# Appendix A. Electrostatic decay length of a double-gated vertical fin

## A.1 Premises and conventions

A semiconductor fin of width $w$ carries on each sidewall an insulator of thickness $t$ and a gate. We derive the length $L$ over which a change of the drain potential decays along the depleted fin, the amplitude of the decaying term, and a bound on the remaining terms.

The coordinate $x$ runs across the fin from its mid-plane. The vertical coordinate $y$ runs from the drain end of the gated section, $y=0$, to its source end, $y=H$. SI units are used, $\varepsilon_s$ and $\varepsilon_{ox}$ are the static relative permittivities of semiconductor and insulator, and

$$
h=\frac{w}{2},\qquad a=h+t,\qquad r=\frac{\varepsilon_s}{\varepsilon_{ox}} .
$$

The premises are the following.

1. **Geometry.** The fin occupies $|x|<h$ and the insulators occupy $h<|x|<a$, for $0<y<H$. No quantity depends on the third coordinate or on time.
2. **Materials.** Each layer is a uniform, linear and isotropic dielectric.
3. **Depletion.** Two bias states are compared. In both, the fin is depleted throughout the gated section and its mobile charge is set to zero. All other charge is the same in the two states. This includes ionised dopants, trapped charge and the bound charge of any bias-independent polarisation.
4. **Gates.** The planes $x=\pm a$ are ideal conductors whose potentials are the same in the two states.
5. **Ends.** The potential is prescribed on both end planes. Between the two states it is unchanged at $y=H$ and changes by $V g(x)$ at $y=0$. Here $V$ is the change of potential of the drain-side face of the fin, and $g$ falls linearly across each insulator:

$$
g(x)=\begin{cases}1, & |x|\le h,\\ (a-|x|)/t, & h\le |x|\le a.\end{cases}\tag{A1}
$$

The results hold for a fin of any semiconductor and any size for which these premises are met.

## A.2 The drain-induced potential

In each bias state the electrostatic potential $\phi$ obeys Gauss's law,

$$
\varepsilon_0\,\nabla\cdot\left[\varepsilon(x)\nabla\phi\right]=-\rho ,
$$

where $\varepsilon(x)$ is the local relative permittivity and $\rho$ is the charge density of premise 3, including sheet charges on the sidewalls. Let $u(x,y)$ be the difference between the potentials of the two states. The equation is linear and $\rho$ is common to both states, so $\rho$ cancels on subtraction. After division by $\varepsilon_0\varepsilon_{ox}$,

$$
\frac{\partial}{\partial x}\left(\eta\,\frac{\partial u}{\partial x}\right)+\eta\,\frac{\partial^2u}{\partial y^2}=0,
\qquad
\eta(x)=\begin{cases}r, & |x|<h,\\ 1, & h<|x|<a.\end{cases}\tag{A2}
$$

Within each layer this is Laplace's equation. At $x=\pm h$ the function $u$ is continuous. Integrating (A2) across a sidewall shows that $\eta\,\partial u/\partial x$ is continuous there as well. Premises 4 and 5 give the boundary values

$$
u(\pm a,y)=0,\qquad u(x,0)=Vg(x),\qquad u(x,H)=0.\tag{A3}
$$

The doping, the fixed charges and the gate voltage appear in neither (A2) nor (A3). As long as premise 3 holds, they have no influence on $u$.

The problem has a single solution. Indeed, the difference $v$ of two solutions vanishes on the whole boundary. Multiplying (A2) for $v$ by $v$ and integrating by parts gives $\iint\eta\,|\nabla v|^2\,dx\,dy=0$. Since $\eta>0$, the function $v$ is constant, and its boundary value makes it zero. It is therefore enough to construct one solution.

## A.3 Separation of variables

Insert a product $X(x)Y(y)$ into (A2). Because $\eta$ does not depend on $y$, the variables separate with a constant $\lambda$:

$$
(\eta X')'=-\lambda\,\eta X,\qquad X(\pm a)=0,\qquad Y''=\lambda Y.\tag{A4}
$$

The constant is the same in all three layers, since the continuity of $u$ at the sidewalls must hold for every $y$. Both $X$ and $\eta X'$ are continuous.

The equation for $X$ is a regular Sturm–Liouville problem on a finite interval, with a positive, piecewise constant coefficient and weight $\eta$. By the Sturm–Liouville theorem its eigenvalues are real and simple, they increase without bound, and the eigenfunctions are complete in the mean-square sense. The eigenfunction without an interior zero belongs to the lowest eigenvalue.

Let $f$ be a continuous, piecewise smooth function that vanishes at $x=\pm a$. Multiply the first equation of (A4) by $f$ and integrate by parts in each layer. The terms at the gates vanish with $f$, and those at the sidewalls cancel because $f\eta X'$ is continuous. What remains is

$$
\int_{-a}^{a}\eta\,f'X'\,dx=\lambda\int_{-a}^{a}\eta\,fX\,dx.\tag{A5}
$$

The choice $f=X$ shows that $\lambda>0$, so we write $\lambda=k^2$ with $k>0$. The functions $Y$ are then combinations of $e^{-ky}$ and $e^{ky}$. Next take for $f$ an eigenfunction $\tilde X$ with a different eigenvalue, and subtract the same relation with the two functions interchanged. The left sides cancel, which gives the orthogonality relation

$$
\int_{-a}^{a}\eta\,\tilde X X\,dx=0.\tag{A6}
$$

Since $\eta$ is even, $X(-x)$ is an eigenfunction together with $X(x)$. The eigenvalues are simple, so each eigenfunction is either even or odd. The profile $g$ is even and has no component along the odd ones. We therefore construct the even eigenfunctions.

## A.4 Matching at the sidewalls

In each layer $X''=-k^2X$. The even solution that vanishes at the gates, normalised to $X(0)=1$, is

$$
X(x)=\begin{cases}\cos kx, & |x|\le h,\\ B\sin k(a-|x|), & h\le|x|\le a.\end{cases}\tag{A7}
$$

At $x=h$ the value of $\eta X'$ is $-rk\sin kh$ on the semiconductor side and $-Bk\cos kt$ on the insulator side. Continuity of $X$ and of $\eta X'$ thus requires

$$
\cos kh=B\sin kt,\qquad r\sin kh=B\cos kt.\tag{A8}
$$

These equations state that the vector $(\cos kh,\ r\sin kh)$ is a multiple of the unit vector $(\sin kt,\ \cos kt)$. The necessary and sufficient condition for this is that their determinant vanish:

$$
D(k)\equiv\cos kh\,\cos kt-r\sin kh\,\sin kt=0.\tag{A9}
$$

Squaring and adding the two equations (A8) gives

$$
B^2=\cos^2kh+r^2\sin^2kh.\tag{A10}
$$

## A.5 The roots and the decay length

To locate all roots of (A9), introduce an amplitude $A>0$ and a phase $\theta$ through

$$
\cos kh=A\cos\theta,\qquad r\sin kh=A\sin\theta ,
$$

with $\theta$ continuous in $k$ and $\theta=0$ at $k=0$. Differentiating $\tan\theta=r\tan kh$ gives

$$
\frac{d\theta}{dk}=\frac{rh}{\cos^2kh+r^2\sin^2kh}>0 .
$$

Because $r>0$, the angles $\theta$ and $kh$ lie in the same quadrant and pass through each multiple of $\pi/2$ together. Hence $|\theta-kh|<\pi/2$.

The addition theorem for the cosine turns (A9) into $D=A\cos(\theta+kt)$. The argument $\theta+kt$ rises strictly from zero to infinity. There is consequently a single root $k_n$ for each positive integer $n$, fixed by

$$
\theta(k_n)+k_nt=\left(n-\tfrac12\right)\pi .\tag{A11}
$$

Replacing $\theta$ by $k_nh$ changes the left side by less than $\pi/2$, so the roots are bracketed by

$$
\frac{(n-1)\pi}{a}<k_n<\frac{n\pi}{a}.\tag{A12}
$$

We write $X_n$ and $B_n$ for the eigenfunction and the constant that belong to $k_n$.

For $n=1$ the two positive terms on the left of (A11) add up to $\pi/2$. Each is then smaller than $\pi/2$, and $k_1h$ lies in the first quadrant with $\theta$:

$$
0<k_1h<\frac{\pi}{2},\qquad 0<k_1t<\frac{\pi}{2}.\tag{A13}
$$

Both cosines in (A9) are therefore positive at $k_1$, and we may divide by their product. With the definition $L=1/k_1$ the result is

$$
\boxed{\ \varepsilon_s\tan\left(\frac{w}{2L}\right)\tan\left(\frac{t}{L}\right)=\varepsilon_{ox}\ }\tag{A14}
$$

Conversely, any positive root of (A14), after multiplication by the two cosines, satisfies (A9) and is one of the lengths $1/k_n$. Since $k_1$ is the smallest of the $k_n$, **$L$ is the largest root of (A14)**.

By (A13) and (A8), $B_1>0$ and $X_1$ is positive everywhere between the gates. It thus belongs to the lowest eigenvalue of the full problem (A4), and every odd mode decays over a length shorter than $L$.

## A.6 Amplitude and remainder

The solution of $Y''=k_n^2Y$ that equals one at $y=0$ and zero at $y=H$ is

$$
S_n(y)=\frac{\sinh k_n(H-y)}{\sinh k_nH}=e^{-k_ny}\,\frac{1-e^{-2k_n(H-y)}}{1-e^{-2k_nH}} .\tag{A15}
$$

The last fraction lies between zero and one, so $0\le S_n\le e^{-k_ny}$. The series

$$
u(x,y)=V\sum_{n=1}^{\infty}c_nX_n(x)S_n(y)\tag{A16}
$$

satisfies (A2) term by term and vanishes at the gates and at the source end. The remaining condition in (A3) is $\sum_n c_nX_n=g$. By the orthogonality relation (A6),

$$
c_n=\frac{\int_{-a}^{a}\eta\,gX_n\,dx}{\int_{-a}^{a}\eta\,X_n^2\,dx}.
$$

For the numerator use (A5) with $f=g$. The slope $g'$ is zero in the fin and equals $-1/t$ for $h<x<a$, and the two insulators contribute equally:

$$
\int_{-a}^{a}\eta\,gX_n\,dx=-\frac{2}{k_n^2t}\left[X_n(a)-X_n(h)\right]=\frac{2\cos k_nh}{k_n^2t}.
$$

For the denominator, direct integration of (A7) gives

$$
\int_{-a}^{a}\eta\,X_n^2\,dx=rh+B_n^2t+\frac{r\sin2k_nh-B_n^2\sin2k_nt}{2k_n}.
$$

The product of the two equations (A8) is $r\sin k_nh\cos k_nh=B_n^2\sin k_nt\cos k_nt$, so the last fraction vanishes. Therefore

$$
c_n=\frac{2\cos k_nh}{k_n^2\,t\,\left(rh+B_n^2t\right)},\tag{A17}
$$

with $B_n^2$ from (A10). By (A13), $c_1>0$: the slowest mode is present in the drain-induced potential.

The higher terms can be bounded together. Equation (A17) gives $|c_n|\le 2/(rht\,k_n^2)$. With the lower limit in (A12) and $\sum_{m\ge1}m^{-2}=\pi^2/6$,

$$
\sum_{n=2}^{\infty}|c_n|\le\frac{2a^2}{\pi^2rht}\sum_{m=1}^{\infty}\frac1{m^2}=\frac{a^2}{3rht}\equiv K.\tag{A18}
$$

Equations (A7) and (A10) give $|X_n|\le\max(1,r)$. The series (A16) therefore converges uniformly, and by completeness it takes the value $Vg$ at $y=0$. For $y>0$ the factors $e^{-k_ny}$ permit differentiation term by term. Thus (A16) is the solution of (A2) and (A3).

Inside the fin $|X_n|\le1$, and $S_n\le e^{-k_2y}$ for $n\ge2$. Separating the first term, we obtain for $|x|\le h$

$$
\frac{u(x,y)}{V}=c_1\cos\left(\frac{x}{L}\right)\frac{\sinh[(H-y)/L]}{\sinh(H/L)}+R,\qquad |R|\le Ke^{-k_2y}.\tag{A19}
$$

For a long fin, $H\to\infty$ at fixed $y$, the ratio of hyperbolic sines tends to $e^{-y/L}$ by (A15). Then

$$
u(x,y)=Vc_1\cos\left(\frac{x}{L}\right)e^{-y/L}\,(1+\delta),\qquad
|\delta|\le\frac{K\,e^{-(k_2-k_1)y}}{c_1\cos(x/L)}.\tag{A20}
$$

Since $k_2>k_1$, the relative correction $\delta$ tends to zero with increasing $y$. The drain potential thus penetrates the fin as $\exp(-y/L)$. The leading term is largest on the mid-plane and is smaller by the factor $\cos(w/2L)$ at the sidewalls.

The length $L$ does not depend on the particular profile (A1), because $g$ does not enter the eigenvalue problem (A4). Any other continuous profile that is non-negative and not identically zero has a positive overlap with the positive function $X_1$. It produces the same slowest decay with a different amplitude.

At the centre of a fin of finite length, the identity $\sinh2z=2\sinh z\cosh z$ reduces (A19) to

$$
\frac{u(0,H/2)}{V}=\frac{c_1}{2\cosh(H/2L)}+R,\qquad |R|\le Ke^{-k_2H/2}.\tag{A21}
$$

The potential energy of an electron at that point changes by $-q\,u(0,H/2)$, where $q$ is the elementary charge.

## A.7 Consequences of the eigenvalue equation

**Scaling and monotonicity.** Equation (A14) contains the lengths through the ratios $w/L$ and $t/L$. Multiplying $w$ and $t$ by a common factor therefore multiplies $L$ by that factor. In the range (A13) the product $r\tan kh\,\tan kt$ increases with each of $k$, $h$, $t$ and $r$. To keep it equal to one, $k_1$ must fall when $h$, $t$ or $r$ rises. Hence $L$ increases with $w$, $t$ and $\varepsilon_s$, and decreases with $\varepsilon_{ox}$. Whatever the permittivities, (A13) requires $L>w/\pi$ and $L>2t/\pi$.

**Fixed gate capacitance.** Holding the insulator capacitance per area, $\varepsilon_0\varepsilon_{ox}/t$, fixed for a given fin holds $rt$ fixed. The factor $r\tan kt=(rt)\,k\,[\tan(kt)/(kt)]$ still increases with $t$. Of two insulators with equal capacitance, the thicker one thus gives the longer $L$.

**Two limits.** For equal permittivities $\theta=kh$, and (A11) gives $L=(w+2t)/\pi$. For $t\to0$ at fixed $r$, the term $k_1t$ in (A11) vanishes, so that $\theta$ and $k_1h$ tend to $\pi/2$ and $L\to w/\pi$.

**Closed-form bounds.** Write (A14) as

$$
rht\,k_1^2=(k_1h\cot k_1h)\,(k_1t\cot k_1t).
$$

For $0<z<\pi/2$ one has $\cos z<z\cot z<1-z^2/3$. The left inequality follows from $\sin z<z$. The right one holds because all terms of the Taylor series of $z\cot z$ after the first are negative.

Bounding the first factor by $1-k_1^2h^2/3$ and the second by one gives $rht\,k_1^2<1-k_1^2h^2/3$. In the other direction, the product exceeds $\cos k_1h\,\cos k_1t$. This is at least $\cos k_1h+\cos k_1t-1$, because $(1-\cos k_1h)(1-\cos k_1t)\ge0$. With $\cos z>1-z^2/2$ we find $rht\,k_1^2>1-k_1^2(h^2+t^2)/2$. Solving both inequalities for $L^2=1/k_1^2$ yields

$$
L_0^2+\frac{w^2}{12}<L^2<L_0^2+\frac{w^2}{8}+\frac{t^2}{2},\qquad
L_0=\sqrt{\frac{\varepsilon_s\,w\,t}{2\,\varepsilon_{ox}}}.\tag{A22}
$$

The length $L_0$ is what (A14) gives when both tangents are replaced by their arguments. By (A22) it lies below $L$, and $L/L_0\to1$ when both $w/(rt)$ and $t/(rw)$ tend to zero.

**Uniaxial fin.** Let premise 2 be relaxed so that the fin has the principal permittivities $\varepsilon_x$ across it and $\varepsilon_y$ along it. Inside the fin, $\varepsilon_x\,\partial_x^2u+\varepsilon_y\,\partial_y^2u=0$. The substitution $\xi=x\sqrt{\varepsilon_y/\varepsilon_x}$ restores Laplace's equation and turns $\varepsilon_x\,\partial_xu$ into $\sqrt{\varepsilon_x\varepsilon_y}\,\partial_\xi u$. The problem is then the isotropic one, and (A14) holds with $\varepsilon_s$ replaced by $\sqrt{\varepsilon_x\varepsilon_y}$ and $w$ by $w\sqrt{\varepsilon_y/\varepsilon_x}$.

## A.8 Numerical illustration

Take a silicon fin of width $w$ = 20 nm with an oxide of thickness $t$ = 2 nm on each side. For silicon we use the compiled static dielectric constant $\varepsilon_s$ = 11.7 (Ioffe Institute, 300 K). The SiO₂ layer is represented by a model oxide with the assumed permittivity $\varepsilon_{ox}$ = 3.9, so the numbers below are those of this model. The permittivity ratio is $r$ = 3.

Solving (A9) in the intervals (A12) and evaluating (A17) gives the first four even modes.

| $n$ | $k_na/\pi$ | $1/k_n$ (nm) | $c_n$ |
|---|---|---|---|
| 1 | 0.388 | 9.83 | 1.17 |
| 2 | 1.34 | 2.84 | −0.220 |
| 3 | 2.44 | 1.57 | 0.0759 |
| 4 | 3.56 | 1.07 | −0.0356 |

The decay length is

**$L$ = 9.83 nm.**

It lies between the bounds of (A22), 9.66 nm and 10.6 nm. The small-argument length $L_0$ = 7.75 nm falls short of it by 21 per cent. A vanishing oxide thickness would reduce $L$ to $w/\pi$ = 6.37 nm.

The oxide thickness $t$ is varied in the figure, which compares $L$ with the bounds (A22) and with $L_0$ at fixed $w$ = 20 nm and $r$ = 3. The decay length rises from $w/\pi$ as the oxide thickens and stays between the two bounds. The length $L_0$ lies below it throughout and fails most for a thin oxide, since $L_0$ tends to zero with $t$ while $L$ remains finite.

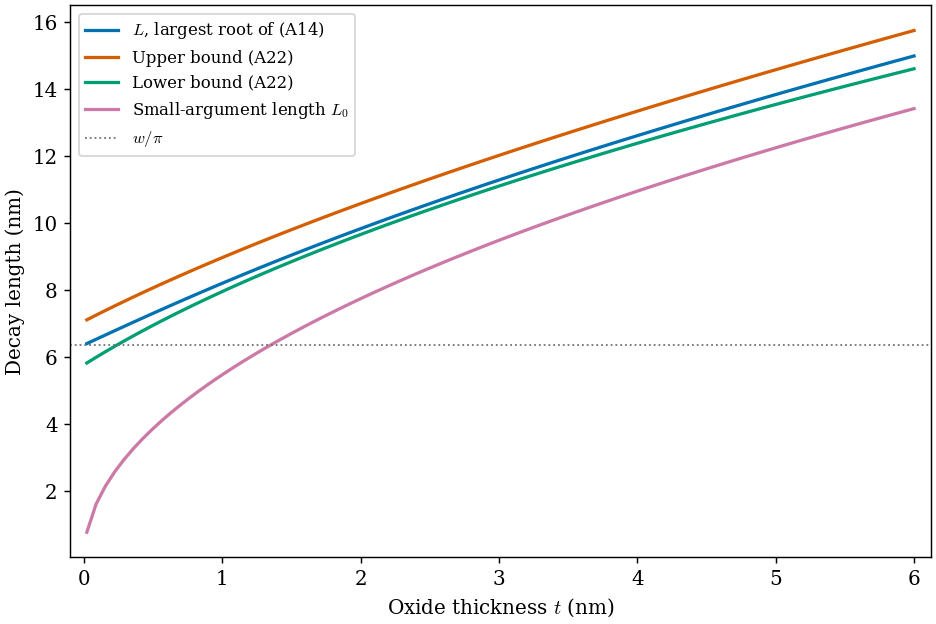

In a long fin the leading term drops by a factor of ten over each distance $L\ln10$ = 22.6 nm, and its value at the sidewalls is 0.526 times its value on the mid-plane. The constant in (A18) is $K$ = 0.800. By (A20), the single exponential describes the mid-plane potential to within one per cent for $y$ beyond 16.9 nm.

For a gated length $H$ = 60 nm and a potential step $V$ = 1 V at the drain end, (A21) gives a rise of 55.2 mV at the centre of the fin. All higher modes together change this value by at most 0.021 mV. The potential energy of an electron at the centre is thus lowered by 55.2 meV.